# Two-carrier magnetoresistance and the compensated limit

## Conventions and statement

A uniform, isotropic conductor holds electrons (density $n$, charge $-e$, mobility $\mu_e$) and holes (density $p$, charge $+e$, mobility $\mu_h$). The quantities $e$, $\mu_e$, $\mu_h$ are positive. Densities and mobilities are independent of position and of the magnetic field $\mathbf B=B\hat{\mathbf z}$. The current density $\mathbf j$ and the electric field $\mathbf E$ lie in the $xy$ plane. Units are SI.

The resistivity is defined by $E_a=\sum_b\rho_{ab}j_b$. Rotational symmetry about $z$ gives $\rho_{yy}=\rho_{xx}$ and $\rho_{xy}=-\rho_{yx}$. The Hall coefficient is $R_H=\rho_{yx}/B$. Abbreviate

$$S=n\mu_e+p\mu_h,\qquad S'=n\mu_h+p\mu_e,\qquad D=S^2+(p-n)^2\mu_e^2\mu_h^2B^2 .$$

To be shown:

$$\rho_{xx}=\frac{S+\mu_e\mu_hS'B^2}{eD},\tag{1}$$

$$R_H=\frac{p\mu_h^2-n\mu_e^2+(p-n)\mu_e^2\mu_h^2B^2}{eD}.\tag{2}$$

## Route 1: force balance and Joule heat at fixed current

**Forces.** Treat each species as a fluid with drift velocity $\mathbf v$. The lattice exerts a friction force $-e\mathbf v/\mu$ per carrier. In the steady state, for charge $q=\pm e$,

$$q(\mathbf E+\mathbf v\times\mathbf B)=\frac{e}{\mu}\mathbf v .\tag{3}$$

Write in-plane vectors as complex numbers, $v=v_x+iv_y$. Then $\mathbf v\times\mathbf B$ becomes $-iBv$, and the resistivity is defined by $E=(\rho_{xx}+i\rho_{yx})j$. For holes and electrons, (3) reads

$$E=\frac{1+i\mu_hB}{\mu_h}\,v_h=-\frac{1-i\mu_eB}{\mu_e}\,v_e .$$

**Sharing of the current.** Both fluids feel the same $E$, which fixes the ratio of their velocities. One complex amplitude $w$ remains:

$$v_h=\mu_h(1-i\mu_eB)\,w,\qquad v_e=-\mu_e(1+i\mu_hB)\,w,\tag{4}$$

$$E=(1+i\mu_hB)(1-i\mu_eB)\,w .\tag{5}$$

The imposed current fixes $w$:

$$j=e(pv_h-nv_e)=e\left[S-i(p-n)\mu_e\mu_hB\right]w,\qquad |j|^2=e^2D\,|w|^2 .\tag{6}$$

**Heat.** Take the scalar product of (3) with $\mathbf v$, multiply by the density and add the two species. The magnetic force does no work, so the power per volume is

$$Q=\mathbf E\cdot\mathbf j=e\left(\frac{p|v_h|^2}{\mu_h}+\frac{n|v_e|^2}{\mu_e}\right).\tag{7}$$

Insert (4):

$$Q=e|w|^2\left[p\mu_h(1+\mu_e^2B^2)+n\mu_e(1+\mu_h^2B^2)\right]=e|w|^2\left[S+\mu_e\mu_hS'B^2\right].$$

The antisymmetric part of $\rho$ drops out of $\mathbf E\cdot\mathbf j$, so $Q=\rho_{xx}|j|^2$. Division by $|j|^2$ from (6) gives (1).

**Hall field.** Divide (5) by (6) and make the denominator real:

$$\frac Ej=\frac{\left[1+\mu_e\mu_hB^2+i(\mu_h-\mu_e)B\right]\left[S+i(p-n)\mu_e\mu_hB\right]}{eD}.$$

The imaginary part is

$$\rho_{yx}=\frac{B}{eD}\left[(\mu_h-\mu_e)S+(p-n)\mu_e\mu_h(1+\mu_e\mu_hB^2)\right].$$

Since $(\mu_h-\mu_e)S+(p-n)\mu_e\mu_h=p\mu_h^2-n\mu_e^2$, this is (2).

## Route 2: equilibrium velocity correlations

**Model.** Each species is a classical gas of independent carriers with density $N$, charge $q$ and isotropic mass $m$. In equilibrium the velocities follow the Maxwell distribution $f_0\propto\exp(-mv^2/2k_BT)$. Collisions occur at random at a constant rate $1/\tau$. Each collision replaces the velocity by a fresh draw from $f_0$.

**Linear response.** A weak field pulse of duration $dt'$ changes each velocity by $q\mathbf E\,dt'/m$. To first order it changes the distribution by

$$\delta f=-\frac{q\,dt'}{m}\,\mathbf E\cdot\frac{\partial f_0}{\partial\mathbf v}=\frac{q\,dt'}{k_BT}\,(\mathbf E\cdot\mathbf v)\,f_0 .$$

After the pulse, $\delta f$ evolves with the dynamics at $\mathbf E=0$. A time $t$ later it carries the current density

$$dj_a=\frac{Nq^2dt'}{k_BT}\sum_b\langle v_a(t)v_b(0)\rangle E_b ,$$

where the brackets denote the equilibrium average. A constant field is a sum of such pulses. Adding them gives the Green–Kubo formula for $j_a=\sum_b\sigma_{ab}E_b$:

$$\sigma_{ab}=\frac{Nq^2}{k_BT}\int_0^\infty\langle v_a(t)v_b(0)\rangle\,dt .\tag{8}$$

**Correlations.** Between collisions $m\dot{\mathbf v}=q\mathbf v\times\mathbf B$. With the signed cyclotron frequency $\omega=qB/m$,

$$v_x(t)=v_x(0)\cos\omega t+v_y(0)\sin\omega t .$$

A carrier escapes collision for a time $t$ with probability $\exp(-t/\tau)$. One that has collided has a velocity independent of $\mathbf v(0)$ and contributes zero. Equipartition gives $\langle v_a(0)v_b(0)\rangle=\delta_{ab}k_BT/m$. Hence

$$\langle v_x(t)v_x(0)\rangle=\frac{k_BT}{m}\exp(-t/\tau)\cos\omega t,$$

$$\langle v_x(t)v_y(0)\rangle=\frac{k_BT}{m}\exp(-t/\tau)\sin\omega t .$$

The two time integrals are

$$\int_0^\infty\exp(-t/\tau)\cos\omega t\,dt=\frac{\tau}{1+\omega^2\tau^2},\qquad\int_0^\infty\exp(-t/\tau)\sin\omega t\,dt=\frac{\omega\tau^2}{1+\omega^2\tau^2}.$$

The factor $k_BT$ cancels in (8). Define $\mu=e\tau/m$. Then $\omega\tau=\mu_hB$ for holes and $\omega\tau=-\mu_eB$ for electrons. The species are uncorrelated, so their conductivities add:

$$\sigma_{xx}=e\left[\frac{p\mu_h}{1+\mu_h^2B^2}+\frac{n\mu_e}{1+\mu_e^2B^2}\right],\qquad\sigma_{xy}=eB\left[\frac{p\mu_h^2}{1+\mu_h^2B^2}-\frac{n\mu_e^2}{1+\mu_e^2B^2}\right].\tag{9}$$

**Inversion.** With $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{yx}=-\sigma_{xy}$, the inverse matrix has

$$\rho_{xx}=\frac{\sigma_{xx}}{\sigma_{xx}^2+\sigma_{xy}^2},\qquad\rho_{yx}=\frac{\sigma_{xy}}{\sigma_{xx}^2+\sigma_{xy}^2}.$$

Put (9) over the common denominator $P=(1+\mu_e^2B^2)(1+\mu_h^2B^2)$:

$$\sigma_{xx}=\frac eP\left[S+\mu_e\mu_hS'B^2\right],\qquad\sigma_{xy}=\frac{eB}{P}\left[p\mu_h^2-n\mu_e^2+(p-n)\mu_e^2\mu_h^2B^2\right].$$

Square the two expressions (9) and add them:

$$\sigma_{xx}^2+\sigma_{xy}^2=\frac{e^2}{P}\left[p^2\mu_h^2(1+\mu_e^2B^2)+n^2\mu_e^2(1+\mu_h^2B^2)+2np\mu_e\mu_h(1-\mu_e\mu_hB^2)\right].$$

In the bracket, the terms without $B$ sum to $S^2$ and the others to $(p-n)^2\mu_e^2\mu_h^2B^2$. The bracket is therefore $D$. The factor $P$ cancels from both ratios, which leaves (1) and (2).

## Consequences

At $B=0$, (1) gives $\rho_0=1/(eS)$. Define $\Delta\rho=\rho_{xx}-\rho_0$. The identity

$$SS'-(p-n)^2\mu_e\mu_h=np(\mu_e+\mu_h)^2$$

turns (1) into

$$\frac{\Delta\rho}{\rho_0}=\frac{np\,\mu_e\mu_h(\mu_e+\mu_h)^2B^2}{D}.\tag{10}$$

This is positive for $B\neq0$ when both species are present. It vanishes if either density is zero.

### Compensated conductor, $n=p$

Now $D=n^2(\mu_e+\mu_h)^2$ does not depend on $B$, so

$$\frac{\Delta\rho}{\rho_0}=\mu_e\mu_hB^2,\qquad R_H=\frac{\mu_h-\mu_e}{en(\mu_e+\mu_h)}.\tag{11}$$

No expansion in $B$ was made. Within the premises the magnetoresistance grows without saturation, and $R_H$ is constant.

Equation (4) locates the extra heat. For a current along $x$, (6) makes $w=j/(eS)$ real. The $x$ components of both velocities keep their zero-field values, and

$$v_{h,y}=v_{e,y}=-\mu_e\mu_hB\,w .$$

Electrons and holes drift sideways together. This drift carries no charge, but by (7) it dissipates

$$en\left(\frac1{\mu_e}+\frac1{\mu_h}\right)(\mu_e\mu_hBw)^2=\mu_e\mu_hB^2\,\rho_0\,j^2 ,$$

which is the whole of $\Delta\rho\,j^2$.

### Uncompensated conductor, $n\neq p$

Define the field at which the two terms of $D$ are equal:

$$B_s=\frac{S}{|p-n|\,\mu_e\mu_h}.$$

Then (10) and (2) become

$$\frac{\Delta\rho}{\rho_0}=M_\infty\frac{B^2}{B_s^2+B^2},\qquad M_\infty=\frac{np(\mu_e+\mu_h)^2}{(p-n)^2\mu_e\mu_h},\tag{12}$$

$$R_H=\frac{R_0B_s^2+R_\infty B^2}{B_s^2+B^2},\qquad R_0=\frac{p\mu_h^2-n\mu_e^2}{eS^2},\qquad R_\infty=\frac1{e(p-n)}.\tag{13}$$

For $|B|\gg B_s$ the magnetoresistance saturates at $M_\infty$. If also $\mu_e|B|\gg1$ and $\mu_h|B|\gg1$, the Hall coefficient tends to $1/[e(p-n)]$, which contains no mobility.

Under all three conditions, (4) and (6) give $v_h,\,v_e\to j/[e(p-n)]$. The net charge carries the current at a finite common velocity. The heat (7) therefore stays finite:

$$\rho_{xx}\to\frac{p/\mu_h+n/\mu_e}{e(p-n)^2}.$$

As $p\to n$, both $B_s$ and $M_\infty$ diverge while $M_\infty/B_s^2\to\mu_e\mu_h$. This recovers (11) at any fixed $B$.

If $R_0$ and $R_\infty$ have opposite signs, $R_H$ passes through zero at

$$B_0=B_s\sqrt{-R_0/R_\infty}.\tag{14}$$

## Example: a model of intrinsic germanium at 400 K

The compiled band gap of germanium at room temperature is $E_g=$ 0.66 eV (Wing 2021). The model assumes the same gap at 400 K. Its other parameters are assumed too:

- isotropic parabolic bands with masses $m_e=$ 0.5 $m_0$ and $m_h=$ 0.3 $m_0$, where $m_0$ is the free-electron mass;
- mobilities $\mu_e=$ 2500 cm²/(V s) and $\mu_h=$ 1000 cm²/(V s).

The results below are the model's. For non-degenerate bands with twofold spin degeneracy, the law of mass action is

$$np=n_i^2=N_cN_v\exp(-E_g/k_BT),\qquad N_{c,v}=2\left(\frac{m_{e,h}k_BT}{2\pi\hbar^2}\right)^{3/2}.$$

**Intrinsic sample.** Neutrality gives $n=p=n_i=$ 6.47 × 10¹⁴ cm⁻³, so (11) applies. The zero-field resistivity is 2.75 Ω cm, and $R_H=$ −4130 cm³/C. The resistivity doubles at $B=(\mu_e\mu_h)^{-1/2}=$ 6.32 T.

**Doped sample.** Add an assumed density $N_A=$ 10¹⁵ cm⁻³ of fully ionised acceptors and keep the mobilities. Neutrality, $p-n=N_A$, gives

$$p=\frac{N_A}{2}+\sqrt{\frac{N_A^2}{4}+n_i^2}.$$

Thus $p=$ 1.32 × 10¹⁵ cm⁻³ and $n=$ 3.18 × 10¹⁴ cm⁻³. The saturation field is $B_s=$ 8.45 T, and $M_\infty=$ 2.05. The Hall coefficient starts from $R_0=$ −936 cm³/C, negative because $n\mu_e^2>p\mu_h^2$. It changes sign at $B_0=$ 3.27 T and tends to $R_\infty=$ 6240 cm³/C.

The field $B$ is varied in the figure, which shows $\Delta\rho/\rho_0$ on logarithmic axes for the intrinsic and the doped sample, at 400 K and with the same mobilities. Both curves rise as $B^2$ at low field, and the intrinsic one keeps this law (11) throughout. The doped one follows (12): it reaches half of its limit at $B_s=$ 8.45 T and bends over towards $M_\infty=$ 2.05.

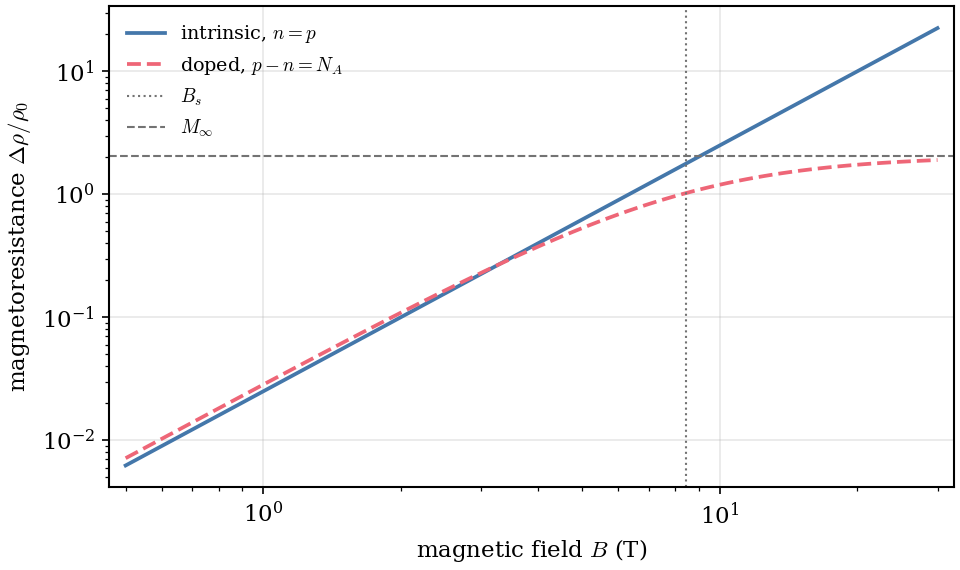

| $B$ (T) | $\Delta\rho/\rho_0$, intrinsic | $\Delta\rho/\rho_0$, doped | $R_H$, doped (cm³/C) |
|---|---|---|---|
| 1 | 0.0250 | 0.0284 | −837 |
| 5 | 0.625 | 0.532 | 924 |
| 10 | 2.50 | 1.20 | 3250 |
| 20 | 10 | 1.74 | 5150 |

## What each route assumes

**Both routes** take two isotropic species in a common electric field, with no momentum exchange between them. Both take densities and mobilities that are uniform and independent of $B$. At $n=p$ the sideways drift is a flux of electron–hole pairs. Uniform densities in a finite bar therefore require its side faces to generate and absorb these pairs without accumulation.

**Route 1** assumes a steady state and a friction force that is linear in the drift velocity and antiparallel to it. The mobilities are given parameters. No mass, temperature or distribution function enters.

**Route 2** assumes:

- linear response about thermal equilibrium;
- parabolic bands and Maxwell statistics, which requires $n\ll N_c$ and $p\ll N_v$;
- classical orbits, which requires $\hbar|\omega|\ll k_BT$;
- one velocity-independent collision time per species, with each collision erasing the memory of the velocity.

It yields the mobility, $\mu=e\tau/m$. Its high-field limit refers to the window $\max(B_s,1/\mu_e,1/\mu_h)\ll|B|\ll mk_BT/(e\hbar)$, with $m$ the smaller mass. In the example the upper bound is 89.3 T, and $\hbar|\omega|/k_BT$ for the holes reaches 0.22 at 20 T. The largest band-filling ratio is $p/N_v=$ 2.1 × 10⁻⁴, in the doped sample.

**Why they agree.** In the model of Route 2, a fraction $dt/\tau$ of the carriers collides in a time $dt$ and loses its mean velocity. The mean velocity $\bar{\mathbf v}$ in an applied field thus obeys

$$m\frac{d\bar{\mathbf v}}{dt}=q(\mathbf E+\bar{\mathbf v}\times\mathbf B)-\frac{m}{\tau}\bar{\mathbf v}.$$

With $m/\tau=e/\mu$, its steady state is (3). The collision model of Route 2 is therefore one microscopic realisation of the friction law that Route 1 postulates.